\section*{Relaxation of the liner--silicon admittance between two vias}

Two parallel through-silicon vias of metal radius $a$ and length $L$ stand at a centre-to-centre pitch $p$. Each has an oxide liner of thickness $t_{\mathrm{ox}}$, so the silicon begins at the radius $b=a+t_{\mathrm{ox}}$, with $p>2b$. The oxide has permittivity $\varepsilon_{\mathrm{ox}}$. The silicon has permittivity $\varepsilon_{\mathrm{Si}}$ and conductivity $\sigma=1/\rho$. A current from one via to the other crosses a liner, the silicon and the second liner.

\subsection*{Premises and conventions}

The results on this page hold for the model defined by five premises.
\begin{enumerate}
\item Each via is a perfect conductor at one potential, and the field is electroquasistatic, $\mathbf{E}=-\nabla\phi$. The vias have no series resistance or inductance.
\item The field is two-dimensional. The silicon extends without bound sideways, and fields at the ends of the vias are left out.
\item The oxide is a lossless dielectric. The silicon is uniform and ohmic right up to the liners, with no depletion or accumulation layer. The permittivities and $\sigma$ do not depend on frequency.
\item The outer surface of each liner is treated as an equipotential.
\item The silicon has no contact of its own, and the current that enters one via leaves through the other.
\end{enumerate}

We use SI units, and the permittivities include the factor $\varepsilon_0$. Harmonic quantities vary as $e^{i\omega t}$ with $\omega=2\pi f$, and amplitudes are peak values. If $V$ is the voltage between the vias and $I$ the current into the first, the admittance of the pair is
\begin{equation}
Y(\omega)=\frac{I}{V}=G(\omega)+i\omega C(\omega).
\label{eq:def}
\end{equation}
The real functions $C$ and $G$ are what we call the capacitance and the conductance of the pair.

\subsection*{Problem 1. The two liners}

Find the capacitance $C_{\mathrm{ox}}$ of one liner and the capacitance $C_o$ of the two liners in series.

\paragraph{Solution.}
The liner lies between two coaxial equipotentials, so its field is radial. With a charge $Q$ on the via, Gauss's law gives $E_r=Q/(2\pi\varepsilon_{\mathrm{ox}}Lr)$. The voltage across the liner is
\begin{equation}
\int_a^b E_r\,dr=\frac{Q}{2\pi\varepsilon_{\mathrm{ox}}L}\ln\frac{b}{a}=\frac{Q}{C_{\mathrm{ox}}}.
\end{equation}
By premise 5 the second via carries $-Q$. Along the path from the first via to the second, the two liner voltages are equal and add, so
\begin{equation}
C_o=\frac{C_{\mathrm{ox}}}{2}=\frac{\pi\varepsilon_{\mathrm{ox}}L}{\ln(b/a)}.
\label{eq:Co}
\end{equation}

\subsection*{Problem 2. The silicon between the liners}

A voltage $u$ lies between the outer surfaces of the two liners. Show that the silicon acts as a conductance $G_s$ in parallel with a capacitance $C_s$, and find both.

\paragraph{Solution.}
The sum of conduction and displacement current densities, $(\sigma+i\omega\varepsilon_{\mathrm{Si}})\mathbf{E}$, has no divergence. Its prefactor is uniform, so $\phi$ obeys Laplace's equation in the silicon.

Put the via axes at $(\pm s,0)$ with $s=p/2$. Place auxiliary line charges $\pm\lambda$ at $(\pm d,0)$, where $d=\sqrt{s^2-b^2}$; these points lie inside the circles of radius $b$. With $r_\pm$ the distance to the line charge $\pm\lambda$, the potential
\begin{equation}
\phi=\frac{\lambda}{2\pi\varepsilon_{\mathrm{Si}}}\ln\frac{r_-}{r_+}
\end{equation}
obeys Laplace's equation in the silicon and vanishes at infinity. At a point $(s+b\cos\theta,\;b\sin\theta)$ on the first liner surface, the relation $b^2=(s+d)(s-d)$ gives
\begin{equation}
r_\pm^2=(s\mp d)^2+b^2+2b(s\mp d)\cos\theta=2(s\mp d)(s+b\cos\theta).
\end{equation}
The ratio $r_-/r_+=\sqrt{(s+d)/(s-d)}=(s+d)/b$ is independent of $\theta$, so this surface is an equipotential, as premise 4 requires. The second surface has the opposite potential by symmetry. Therefore
\begin{equation}
u=\frac{\lambda\,\xi}{\pi\varepsilon_{\mathrm{Si}}},\qquad
\xi=\ln\frac{s+d}{b}=\operatorname{arcosh}\frac{p}{2b}.
\end{equation}
By Gauss's law the flux of $\mathbf{E}$ from the first surface into the silicon is $\lambda L/\varepsilon_{\mathrm{Si}}=\pi Lu/\xi$. Multiplying by $\sigma+i\omega\varepsilon_{\mathrm{Si}}$ gives the total current $I=(G_s+i\omega C_s)u$, with
\begin{equation}
G_s=\frac{\pi\sigma L}{\xi},\qquad C_s=\frac{\pi\varepsilon_{\mathrm{Si}}L}{\xi}.
\label{eq:GsCs}
\end{equation}
The geometry cancels from their ratio, which defines the dielectric relaxation frequency of the silicon,
\begin{equation}
f_d=\frac{G_s}{2\pi C_s}=\frac{\sigma}{2\pi\varepsilon_{\mathrm{Si}}}.
\label{eq:fd}
\end{equation}
At $f_d$ the conduction and displacement currents in the silicon have equal amplitudes.

\subsection*{Problem 3. The admittance of the pair}

Combine the liners and the silicon. Show that $Y/(i\omega)$ is a constant plus a term with a single relaxation time, and find the relaxation frequency.

\paragraph{Solution.}
The total current is continuous across each oxide--silicon interface. The same $I$ therefore passes through the liners and the silicon, and the impedances add:
\begin{equation}
\frac{1}{Y}=\frac{1}{i\omega C_o}+\frac{1}{G_s+i\omega C_s},
\qquad
Y=\frac{i\omega C_o\,(G_s+i\omega C_s)}{G_s+i\omega(C_o+C_s)}.
\label{eq:Y}
\end{equation}
Introduce
\begin{equation}
\tau=\frac{C_o+C_s}{G_s},\qquad
C_\infty=\frac{C_oC_s}{C_o+C_s},\qquad
\Delta C=C_o-C_\infty=\frac{C_o^2}{C_o+C_s}.
\label{eq:par}
\end{equation}
Divide the numerator and denominator of $Y$ by $G_s$ and use $C_oC_s/G_s=\tau C_\infty$. This gives
\begin{equation}
\frac{Y}{i\omega}=\frac{C_o+i\omega\tau C_\infty}{1+i\omega\tau}
=C_\infty+\frac{\Delta C}{1+i\omega\tau},
\label{eq:debye}
\end{equation}
which is the Debye form of a relaxation. The relaxation frequency is defined by $\omega\tau=1$:
\begin{equation}
f_r=\frac{1}{2\pi\tau}=\frac{G_s}{2\pi(C_o+C_s)}.
\label{eq:fr}
\end{equation}
With Eqs.~\eqref{eq:Co}, \eqref{eq:GsCs} and \eqref{eq:fd} it becomes
\begin{equation}
f_r=\frac{f_d}{1+C_o/C_s},\qquad
\frac{C_o}{C_s}=\frac{\varepsilon_{\mathrm{ox}}}{\varepsilon_{\mathrm{Si}}}\,
\frac{\operatorname{arcosh}(p/2b)}{\ln(b/a)}.
\label{eq:ratio}
\end{equation}
Thus $f_r$ lies below $f_d$, is proportional to $\sigma$ and is independent of $L$. A wider pitch increases $C_o/C_s$ and lowers $f_r$. A thicker liner at fixed $a$ and $p$ decreases $C_o/C_s$ and raises $f_r$.

\subsection*{Problem 4. Capacitance and conductance}

Find $C(\omega)$, $G(\omega)$ and their limits. Recover $G$ from the Joule heat in the silicon.

\paragraph{Solution.}
Write $x=\omega\tau=f/f_r$. Insert $1/(1+ix)=(1-ix)/(1+x^2)$ in Eq.~\eqref{eq:debye} and compare with Eq.~\eqref{eq:def}:
\begin{equation}
C=C_\infty+\frac{\Delta C}{1+x^2},\qquad
G=\omega\,\Delta C\,\frac{x}{1+x^2}=G_\infty\frac{x^2}{1+x^2},
\label{eq:CG}
\end{equation}
where
\begin{equation}
G_\infty=\frac{\Delta C}{\tau}=G_s\left(\frac{C_o}{C_o+C_s}\right)^2.
\label{eq:Ginf}
\end{equation}
As the frequency rises, the capacitance falls monotonically from $C_o$ to $C_\infty=C_oC_s/(C_o+C_s)$, and the conductance rises monotonically from zero to $G_\infty$. At $f_r$ each is halfway between its limits. To leading order in small $x$ the conductance is $G=\omega^2C_o^2/G_s$.

For the second route, Eq.~\eqref{eq:Y} gives the fraction of the voltage that falls across the silicon:
\begin{equation}
\frac{u}{V}=\frac{Y}{G_s+i\omega C_s}=\kappa\,\frac{ix}{1+ix},
\qquad \kappa=\frac{C_o}{C_o+C_s}.
\end{equation}
The oxide is lossless, so the mean power $G|V|^2/2$ drawn by the pair equals the Joule heat per unit time in the silicon, $G_s|u|^2/2$. Hence $G=G_s\kappa^2x^2/(1+x^2)$, in agreement with Eq.~\eqref{eq:CG}.

For $x\to0$ the silicon voltage vanishes, the liners take the whole of $V$, and the capacitance is $C_o$. For $x\to\infty$ the two capacitances form a divider that leaves $\kappa V$ across the silicon. The heat is quadratic in this voltage, which accounts for the square in Eq.~\eqref{eq:Ginf}.

\subsection*{Problem 5. The charge that relaxes}

The pair is uncharged until the voltage steps from zero to $V_0$ at $t=0$. Find the silicon voltage, the charge on the first via, the charge at its oxide--silicon interface and the heat released in the silicon.

\paragraph{Solution.}
Equating the liner current $C_o\,d(V-u)/dt$ to the silicon current $G_su+C_s\,du/dt$ gives
\begin{equation}
(C_o+C_s)\frac{du}{dt}+G_su=C_o\frac{dV}{dt}.
\end{equation}
Integrate across the step. Since $u$ stays finite, the term $G_su$ contributes nothing, and $u(0^+)=\kappa V_0$. Afterwards the right-hand side is zero, so for $t>0$
\begin{equation}
u=\kappa V_0e^{-t/\tau},\qquad
Q=C_o(V_0-u)=V_0\left[C_\infty+\Delta C\,(1-e^{-t/\tau})\right].
\end{equation}
The via takes the charge $C_\infty V_0$ at once and the remainder $\Delta C\,V_0$ with the time constant $\tau$.

By Gauss's law the free charge $Q_i$ at the interface is the displacement flux leaving it into the silicon minus the flux arriving through the liner:
\begin{equation}
Q_i=C_su-Q=-C_oV_0\,(1-e^{-t/\tau}).
\end{equation}
Its rate of change is $-G_su$: conduction through the silicon builds up this charge until it screens the via. At fixed $V_0$ a change $\delta u$ changes $Q_i$ by $(C_o+C_s)\,\delta u$. This is why $\tau$ contains the sum of the capacitances, although the terminal current passes through them in series.

The heat released is
\begin{equation}
W=\int_0^\infty G_su^2\,dt=\tfrac12G_s\kappa^2V_0^2\tau=\tfrac12\Delta C\,V_0^2.
\label{eq:heat}
\end{equation}
For any $\sigma>0$, the conductivity sets the duration of the transient and drops out of the total heat.

\subsection*{Problem 6. Where the loss peaks}

(a) At a fixed frequency and geometry, which resistivity makes $G$ largest? (b) At a fixed resistivity, which frequency makes the loss tangent $\tan\delta=G/(\omega C)$ largest?

\paragraph{Solution.}
(a) In $G=\omega\,\Delta C\,x/(1+x^2)$ the resistivity enters through $x$, which is proportional to $\rho$. The function $x/(1+x^2)$ has its maximum, $1/2$, at $x=1$. The conductance is therefore largest when the resistivity puts $f_r$ at the working frequency $f$. By Eqs.~\eqref{eq:fd} and \eqref{eq:ratio}, this resistivity and the conductance it gives are
\begin{equation}
\rho^{*}=\frac{1}{2\pi f\,\varepsilon_{\mathrm{Si}}(1+C_o/C_s)},\qquad
G^{*}=\pi f\,\Delta C.
\label{eq:rhostar}
\end{equation}
Raising the resistivity increases $G$ while $\rho<\rho^{*}$ and decreases it once $\rho>\rho^{*}$.

(b) Equation~\eqref{eq:CG} gives $C=(C_o+C_\infty x^2)/(1+x^2)$, so
\begin{equation}
\tan\delta=\frac{\Delta C}{C_o/x+C_\infty x}.
\label{eq:tand}
\end{equation}
The two terms of the denominator have a fixed product, and their sum is smallest when they are equal. This happens at $x^2=C_o/C_\infty=f_d/f_r$. The frequency and height of the peak are
\begin{equation}
f_m=\sqrt{f_rf_d},\qquad
(\tan\delta)_{\max}=\frac{C_o}{2\sqrt{C_s(C_o+C_s)}}.
\label{eq:peak}
\end{equation}

\subsection*{Problem 7. A copper via pair in 10 $\Omega\,$cm silicon}

Two copper vias, treated as perfect conductors, have oxide liners 200 nm thick and stand in silicon of resistivity 10 $\Omega\,$cm. For the relative permittivity of silicon take the compiled static value 11.7 (Ioffe Institute, at 300 K). The assumed parameters of the model are a relative oxide permittivity of 4, a via radius of 2.5 $\mu$m, a pitch of 15 $\mu$m and a length of 50 $\mu$m.

Find the circuit elements, the relaxation frequency and the limits of $C$ and $G$, and tabulate the response. Then find the peak loss tangent, the heat released by a step of 1 V, and $\rho^{*}$ at 1 GHz.

\paragraph{Solution.}
The values that follow belong to the model with these assumed parameters. The outer liner radius is $b=$ 2.70 $\mu$m, which gives $\ln(b/a)=$ 0.0770 and $\xi=$ 1.68. One liner has $C_{\mathrm{ox}}=$ 144.6 fF. Equations~\eqref{eq:Co} and \eqref{eq:GsCs} give
\begin{equation}
C_o=72.3\ \mathrm{fF},\qquad
C_s=9.68\ \mathrm{fF},\qquad
G_s=935\ \mu\mathrm{S}.
\end{equation}
From Eqs.~\eqref{eq:par} and \eqref{eq:fr},
\begin{equation}
\tau=87.7\ \mathrm{ps},\qquad f_r=1.81\ \mathrm{GHz}.
\end{equation}
The silicon by itself has $f_d=$ 15.4 GHz; the liners lower the relaxation frequency by the factor $1+C_o/C_s=$ 8.47. The divider ratio is $\kappa=$ 0.882, and Eqs.~\eqref{eq:par} and \eqref{eq:Ginf} give
\begin{equation}
C_\infty=8.54\ \mathrm{fF},\qquad
\Delta C=63.7\ \mathrm{fF},\qquad
G_\infty=727\ \mu\mathrm{S}.
\end{equation}
Equations~\eqref{eq:CG} and \eqref{eq:tand} give the response on both sides of $f_r$:

\begin{center}
\begin{tabular}{ccccc}
\hline
$f$ (GHz) & $f/f_r$ & $C$ (fF) & $G$ ($\mu$S) & $\tan\delta$ \\
\hline
0.1 & 0.0551 & 72.1 & 2.20 & 0.0486 \\
1 & 0.551 & 57.4 & 169 & 0.469 \\
5 & 2.76 & 16.0 & 642 & 1.28 \\
20 & 11.0 & 9.06 & 721 & 0.633 \\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:peak} the loss tangent peaks at 5.28 GHz with the value 1.28. This exceeds one, so at that frequency the current in phase with the voltage is larger than the current in quadrature. By Eq.~\eqref{eq:heat} a step of 1 V releases 31.9 fJ in the silicon.

At 1 GHz, Eq.~\eqref{eq:rhostar} gives $\rho^{*}=$ 18.1 $\Omega\,$cm and $G^{*}=$ 200 $\mu$S. The given resistivity lies below $\rho^{*}$, so raising it to $\rho^{*}$ would increase the conductance at this frequency from 169 $\mu$S to 200 $\mu$S.

At the given 10 $\Omega\,$cm, the capacitance of the model pair falls from 72.3 fF to 8.54 fF and its conductance rises from zero to 727 $\mu$S, with both changes half complete at 1.81 GHz.

Compared with these changes in $C$ and $G$, the peak of the loss tangent lies higher in frequency, as the figure shows by plotting $C/C_o$, $G/G_\infty$ and $\tan\delta$ for the same pair at $\rho=$ 10 $\Omega\,$cm. The capacitance and the conductance make their steps around $f_r$, well below the relaxation frequency of the silicon alone, $f_d=$ 15.4 GHz. The loss tangent reaches its maximum of 1.28 at $f_m=$ 5.28 GHz, midway between $f_r$ and $f_d$ on the logarithmic axis.

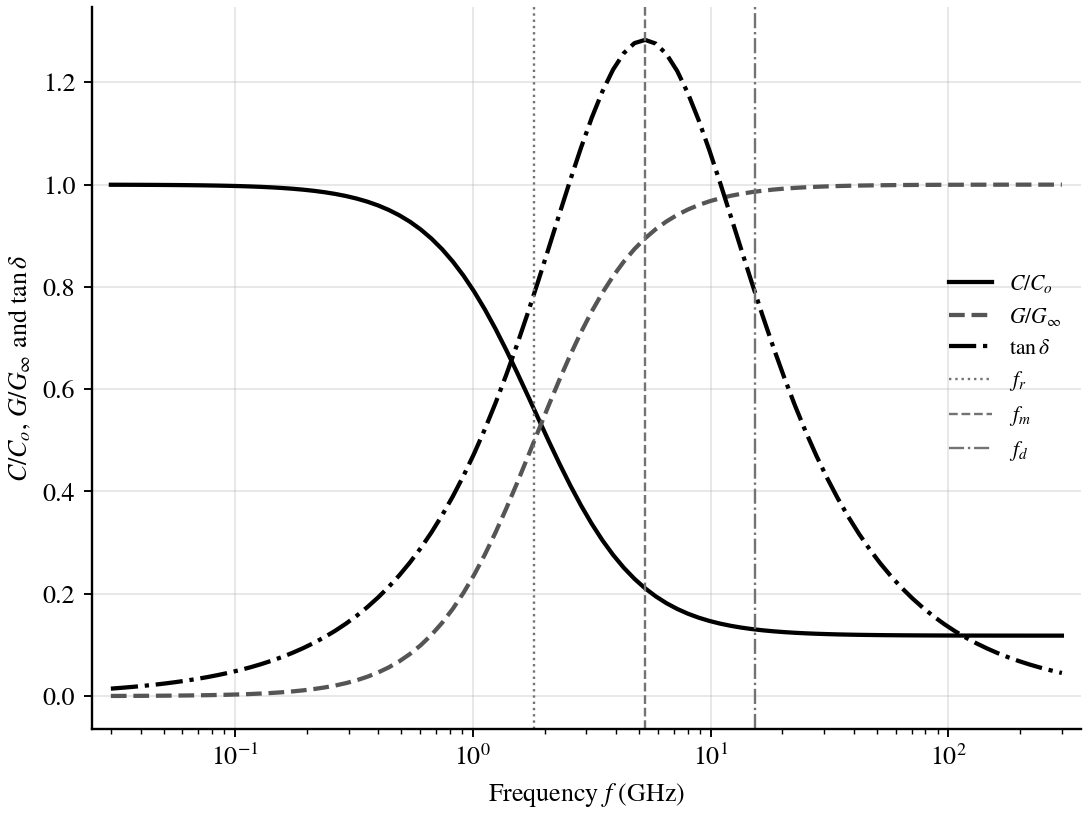

